Degree of the Chebyshev expansion of the Fermi operator

1. Premises and definitions

(a) H is a bounded Hermitian matrix in an orthonormal basis of localised orbitals. Its element H_ij vanishes whenever the distance R_ij between the centres of orbitals i and j exceeds a length d, the range of the Hamiltonian.

(b) The spectrum of H lies in [E_min, E_max]. This interval has the centre E_c = (E_max + E_min)/2 and the half-width ΔE = (E_max − E_min)/2.

(c) The electrons are independent and have Fermi–Dirac occupations at a temperature T > 0, with β = 1/(k_B T). The chemical potential μ is given and lies strictly inside the interval. The density matrix per spin is P = [1 + exp(β(H − μ))]⁻¹.

Define the dimensionless quantities

X = (H − E_c)/ΔE,  x₀ = (μ − E_c)/ΔE = cos θ₀ with 0 < θ₀ < π,
σ = sin θ₀ = √(1 − x₀²),  b = βΔE,  δ = π/b,  λ = δ/σ.  (1)

The spectrum of X lies in [−1, 1], and

P = f(X),  f(x) = 1/(1 + exp[b(x − x₀)]).  (2)

The Chebyshev polynomials are defined by T_k(cos θ) = cos kθ, so |T_k| ≤ 1 on [−1, 1]. The addition theorem of the cosine gives

T₀ = 1,  T₁ = x,  T_(k+1) = 2x T_k − T_(k−1).  (3)

The function f(cos θ) is smooth, even and 2π-periodic, so its Fourier cosine series converges uniformly:

f(x) = c₀/2 + Σ_(k≥1) c_k T_k(x),  c_k = (2/π) ∫₀^π f(cos θ) cos kθ dθ.  (4)

Let f_n be this series cut off after k = n, and let P_n = f_n(X) be the approximate density matrix. Write r_n = f − f_n for the remainder and η_n for the maximum of |r_n| on [−1, 1]. No matrix element in an orthonormal basis exceeds the operator norm, and the spectral theorem bounds the norm of r_n(X) by η_n:

|(P − P_n)_ij| ≤ ‖P − P_n‖ ≤ η_n.  (5)

The quantity sought is n(ε), the smallest degree such that η_n ≤ ε for this degree and all higher ones.

2. The poles of the Fermi function

The denominator in (2) vanishes where b(x − x₀) is an odd multiple of iπ. The poles of f are therefore the points

p_m = x₀ + iδ_m,  δ_m = (2m + 1)δ,  m = 0, 1, 2, …,

and their complex conjugates. In energy they lie at μ ± i(2m + 1)πk_B T. All sums over m below run from 0 to ∞.

With y = b(x − x₀) one has f = 1/2 − (1/2) tanh(y/2). The Mittag-Leffler expansion of the hyperbolic tangent is

tanh(y/2) = Σ_m 4y/[y² + (2m + 1)²π²].

For real x, Re[1/(p_m − x)] = −by/[y² + (2m + 1)²π²]. Hence

f(x) = 1/2 + (2/b) Σ_m Re[1/(p_m − x)].  (6)

On [−1, 1] one has |y| ≤ 2b, so the terms are bounded by a constant times 1/(2m + 1)². The series converges uniformly and may be integrated term by term in (4).

3. The Bernstein ellipse

Every point p of the upper half-plane can be written as p = cosh w, with w = a + iφ, a > 0 and 0 < φ < π. Then

Re p = cosh a cos φ,  Im p = sinh a sin φ.  (7)

A curve of constant a, completed by its mirror image, is an ellipse with foci ±1 and semi-axes cosh a and sinh a. It is called a Bernstein ellipse, and its parameter is the sum of the semi-axes, e^a. From (7),

|p ± 1|² = (cosh a cos φ ± 1)² + sinh²a sin²φ = (cosh a ± cos φ)²,

so the two focal distances add up to 2 cosh a. For the pole p_m = cosh w_m, with w_m = a_m + iφ_m, this reads

cosh a_m = (1/2){√[(1 + x₀)² + δ_m²] + √[(1 − x₀)² + δ_m²]}.  (8)

The right side grows with δ_m, so a₀ < a₁ < a₂ < … . The largest Bernstein ellipse inside which f is analytic is thus the one through the poles at μ ± iπk_B T. Its parameter is ρ = exp(a₀).

To find ρ at low temperature, expand w(p) about p = x₀, where w = iθ₀, cosh w = x₀ and sinh w = iσ. Repeated differentiation of p = cosh w gives at this point

w′ = 1/sinh w = −i/σ,
w″ = −cosh w/sinh³w = −ix₀/σ³,
w‴ = (1 + 2 cosh²w)/sinh⁵w = −i(1 + 2x₀²)/σ⁵.

The Taylor series with the increment iδ_m converges for δ_m < 1 − |x₀|, the distance to the nearer branch point. It is

w_m = iθ₀ + δ_m/σ + ix₀δ_m²/(2σ³) − (1 + 2x₀²)δ_m³/(6σ⁵) + … .  (9)

Its real part for m = 0 is

ln ρ = λ[1 − (1 + 2x₀²)δ²/(6σ⁴) + …],  λ = πk_B T/(ΔE √(1 − x₀²)).  (10)

The correction in the bracket is small when δ ≪ σ². Since σ² lies between 1 − |x₀| and 2(1 − |x₀|), this means that πk_B T is small compared with the distance from μ to the nearer end of the spectral interval.

4. The coefficients

For Re w > 0, write cos kθ as the mean of e^(ikθ) and e^(−ikθ) and sum the two geometric series:

Σ_(k>n) e^(−kw) cos kθ = (1/2)[g_n(w − iθ) + g_n(w + iθ)],
g_n(z) = e^(−nz)/(e^z − 1).  (11)

For n = 0 use 1/2 + g₀(z) = (1/2) coth(z/2). This gives

1 + 2 Σ_(k≥1) e^(−kw) cos kθ = (1/2)[coth((w − iθ)/2) + coth((w + iθ)/2)] = sinh w/(cosh w − cos θ).

With p = cosh w and x = cos θ, this is the Chebyshev series of a simple pole:

1/(p − x) = (1/sinh w)[1 + 2 Σ_(k≥1) e^(−kw) T_k(x)].  (12)

Insert (12) in (6) and read off the coefficient of T_k:

c_k = (4/b) Σ_m Re[e^(−kw_m)/sinh w_m],  k ≥ 1.  (13)

Pole m contributes an oscillating term whose amplitude falls as exp(−ka_m), and the most slowly falling term is that of m = 0. For δ → 0 one has sinh w₀ → iσ and 4/(bσ) = 4λ/π, so to leading order in its amplitude this term is −(4λ/π) ρ^(−k) sin kφ₀.

5. An upper bound on the error at any temperature

Two elementary inequalities are needed. From |sinh w|² = sinh²a + sin²φ follows |sinh w| ≥ sin φ. From e^a − 1 − sinh a = cosh a − 1 follows e^a − 1 ≥ sinh a. Multiply them and use the imaginary part in (7):

|sinh w_m| (exp(a_m) − 1) ≥ sin φ_m sinh a_m = δ_m = (2m + 1)π/b.

By (13), the contribution of pole m to Σ_(k>n) |c_k| is then at most

(4/b) Σ_(k>n) exp(−ka_m)/|sinh w_m| = (4/b) exp(−na_m)/[|sinh w_m| (exp(a_m) − 1)] ≤ (4/π) exp(−na_m)/(2m + 1).

The factor b has cancelled. Since |T_k| ≤ 1,

η_n ≤ Σ_(k>n) |c_k| ≤ B_n,  B_n = (4/π) Σ_m exp(−na_m)/(2m + 1).  (14)

To see that this sum converges, note that exp(a_m) ≥ 1 + sinh a_m ≥ 1 + δ_m. Bernoulli's inequality then gives exp(na_m) ≥ nδ_m, so for n ≥ 1

exp(−na_m)/(2m + 1) ≤ 1/[(2m + 1)² nδ].  (15)

The double sum over k and m thus converges absolutely, and its order may be exchanged.

The bound B_n decreases with n. In the product ρⁿB_n each term with m ≥ 1 carries the decreasing factor exp[−n(a_m − a₀)], so ρⁿB_n decreases to the limit 4/π. Both η_n and |c_(n+1)| are therefore bounded by a constant times ρ^(−n).

The coefficients cannot fall at a faster geometric rate. Suppose that |c_k| were bounded by a constant times ρ₁^(−k) with ρ₁ > ρ. Because |T_k(cosh w)| = |cosh kw| ≤ e^(ka), the series (4) would converge to an analytic function inside the ellipse of parameter ρ₁. That ellipse encloses the pole p₀, which is a contradiction.

6. The error at low temperature, bounded from both sides

Multiplying (13) by cos kθ and summing over k > n with (11) gives the remainder itself:

r_n(cos θ) = (2/b) Σ_m Re{[g_n(w_m − iθ) + g_n(w_m + iθ)]/sinh w_m}.  (16)

Now let b → ∞ at fixed x₀, and let n grow so that nλ tends to a fixed number τ > 0. Then nδ → στ, so (15) bounds the terms of (14) and (16) by a summable sequence that does not depend on b. By dominated convergence the limit may be taken term by term.

From (9), w_m = iθ₀ + (2m + 1)λ + O(λ²), and hence na_m → (2m + 1)τ. The series of the inverse hyperbolic tangent gives

B_n → (4/π) Σ_m e^(−(2m+1)τ)/(2m + 1) = (4/π) artanh(e^(−τ)).  (17)

For a lower bound, evaluate (16) at the test angle θ* = θ₀ + π/(2n), and put u = π/(2τ). In the limit,

(w_m − iθ*)/λ → 2m + 1 − iu,
n(w_m − iθ*) → (2m + 1)τ − iπ/2.

Consequently

λ g_n(w_m − iθ*) → i e^(−(2m+1)τ)/(2m + 1 − iu).

The other function, g_n(w_m + iθ*), stays bounded, because its denominator tends to exp(2iθ₀) − 1, which is not zero. Its contribution vanishes with the prefactor 2/b. With sinh w_m → iσ and bσλ = π there remains

r_n(cos θ*) → (2/π) Σ_m (2m + 1) e^(−(2m+1)τ)/[(2m + 1)² + u²].

Every term is positive, so the sum is at least its first term. Since η_n ≥ |r_n(cos θ*)|, this result and (17) give

(2/π) e^(−τ)/[1 + π²/(4τ²)] ≤ lim inf η_n ≤ lim sup η_n ≤ (4/π) artanh(e^(−τ)).  (18)

Temperature, spectral width and chemical potential enter both bounds through the single combination τ = nλ. For large τ both bounds fall as e^(−τ), and their ratio tends to 2.

7. The degree

The upper bound in (18) equals ε at

τ₊ = ln coth(πε/4) = ln(1/ε) + ln(4/π) + O(ε²).

For any τ > τ₊ and large enough b, B_n is below ε. It stays below ε at all higher degrees, because it decreases with n. Such a degree is therefore sufficient.

For small ε the lower bound in (18) equals ε, on its falling branch, at the value τ₋ that satisfies

τ₋ = ln(1/ε) + ln(2/π) − ln[1 + π²/(4τ₋²)].

For τ slightly below τ₋ and large enough b, the error exceeds ε, so such a degree is insufficient. The last logarithm vanishes as ε → 0.

In the limit b → ∞ the product λn(ε) is thus confined between τ₋ and τ₊. With 1/λ = βΔE √(1 − x₀²)/π,

n(ε) = (βΔE √(1 − x₀²)/π) [ln(1/ε) + C],  ln(2/π) ≤ C ≤ ln(4/π),  (19)

where the limits on C hold up to terms that vanish as ε → 0. Since C is bounded while ln(1/ε) grows, the leading result is

n ≈ (βΔE √(1 − x₀²)/π) ln(1/ε).  (20)

It holds under premises (a) to (c), to leading order as βΔE → ∞ at fixed |x₀| < 1 and then ε → 0. At finite temperature, (14) and (16) bound the error without these limits.

Because ΔE²(1 − x₀²) = (E_max − μ)(μ − E_min), the result can also be written

n ≈ √[(E_max − μ)(μ − E_min)] ln(1/ε)/(πk_B T).

The degree is inversely proportional to the temperature and proportional to the geometric mean of the distances from μ to the two ends of the interval. For a given interval it is largest when μ lies at the centre. Each further factor of 10 in accuracy adds (ln 10)/λ to the degree. The number of orbitals does not appear.

8. Range and cost of the approximate density matrix

The claim is that T_k(X)_ij = 0 for R_ij > kd. It holds for k = 0 and k = 1 by premise (a), since the shift by E_c changes diagonal elements and no others. Suppose it holds up to k. By (3),

T_(k+1)(X)_ij = 2 Σ_l X_il T_k(X)_lj − T_(k−1)(X)_ij.

A non-zero term of the sum needs R_il ≤ d and R_lj ≤ kd, and the triangle inequality then gives R_ij ≤ (k + 1)d. The last term vanishes beyond (k − 1)d. This completes the induction, and so

(P_n)_ij = 0 for R_ij > nd.  (21)

The approximate density matrix reaches at most n times as far as the Hamiltonian.

Combining (21) with (5) and (14) gives |P_ij| ≤ B_n for R_ij > nd. For R_ij > d choose n as the largest integer below R_ij/d, so that n ≥ R_ij/d − 1. Section 5 showed that ρⁿB_n ≤ ρB₁. Therefore

|P_ij| ≤ ρ²B₁ exp(−R_ij/ξ),  ξ = d/ln ρ.  (22)

The length ξ is an upper bound on the decay length of the density matrix P.

One column of P_n follows from applying (3) to a basis vector, which takes n products of X with a vector. Let X have at most ν non-zero elements per column, and let at most M orbitals lie within nd of any orbital. Each product then needs at most νM multiplications, and all N columns of a system of N orbitals need at most nνMN. At fixed n, ν and M this bound is linear in N.

9. Numerical illustration: a tight-binding model of a copper line at 300 K

The interior of the line is modelled as an infinite face-centred cubic lattice with one orbital per site, zero on-site energy and a hopping element −t between nearest neighbours. The assumed parameters are t = 1 eV, a neighbour distance d = 0.25 nm and μ = 1 eV. All results below belong to this model. The tolerance is ε = 10⁻⁶.

The 12 neighbours of a site lie at (d/√2)(±1, ±1, 0) and its permutations. Summing their Bloch phases at wave vector q gives

E(q) = −4t(γ_xγ_y + γ_yγ_z + γ_zγ_x),  γ_x = cos(q_x d/√2),

and likewise for γ_y and γ_z. The bracket is linear in each γ, so its extremes lie at the corners γ = ±1, where it takes the values 3 and −1. Hence E_min = −12t, E_max = 4t, E_c = −4t and ΔE = 8t = 8 eV.

With k_B T = 25.85 meV, the definitions (1) give

x₀ = 0.625,  σ = 0.7806,  b = 309.5,  δ = 0.01015.

The leading term of (10) is λ = 0.013005, and (8) gives ln ρ = 0.013004. Formula (20) yields

n ≈ 76.89 × 13.82 = 1062.3,

which is rounded up to n = 1063. Each further factor of 10 in accuracy adds about 177 to the degree.

The table compares three degrees: a lower trial value, the value from (20), and the first integer above ln[4/(πε)]/ln ρ. For each, η_n lies between the remainder (16) at the test angle and the bound (14).

n = 1020:  r_n(cos θ*) = 1.086 × 10⁻⁶,  B_n = 2.210 × 10⁻⁶
n = 1063:  r_n(cos θ*) = 6.283 × 10⁻⁷,  B_n = 1.263 × 10⁻⁶
n = 1081:  r_n(cos θ*) = 4.968 × 10⁻⁷,  B_n = 9.998 × 10⁻⁷

In the first row the error exceeds ε, and in the last row the bound is below ε. Therefore 1020 < n(ε) ≤ 1081, and the value from (20) lies within this interval.

On a logarithmic scale the bound B_n and the remainder r_n(cos θ*) fall with the degree as two nearly parallel lines, a factor of about 2.0 apart, and the error η_n lies between them. Both are plotted for the model at T = 300 K and μ = 1 eV, and their crossings with the tolerance ε = 10⁻⁶ bracket n(ε). The estimate e^(−nλ) runs between the two lines and reaches ε at the degree given by (20).

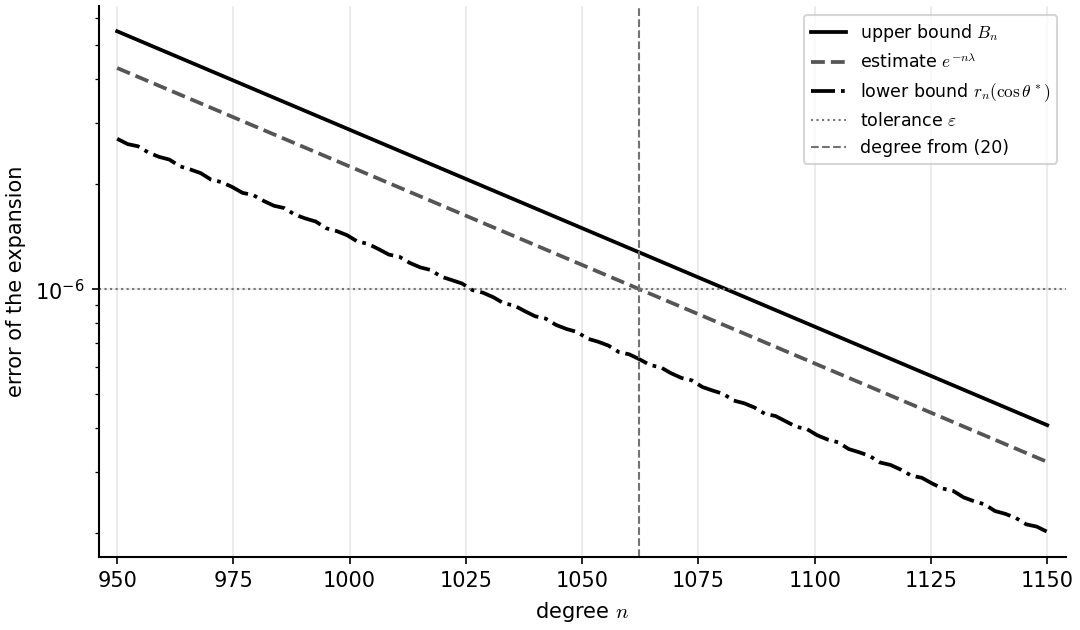

For n = 1063 the range allowed by (21) is attained. Two sites a distance nd apart along a bond direction are joined by a single path of n hops, the straight one, and by none with fewer hops. By (3) the leading term of T_n is 2^(n−1)xⁿ, so the element of P_n between these sites is 2^(n−1) c_n (−t/ΔE)ⁿ. It is not zero, since (13) gives c_n = 4.1 × 10⁻⁹. The approximate density matrix of the model thus has the degree 1063 and the range nd = 266 nm, while (22) bounds the decay length of its density matrix P by ξ = 19.2 nm.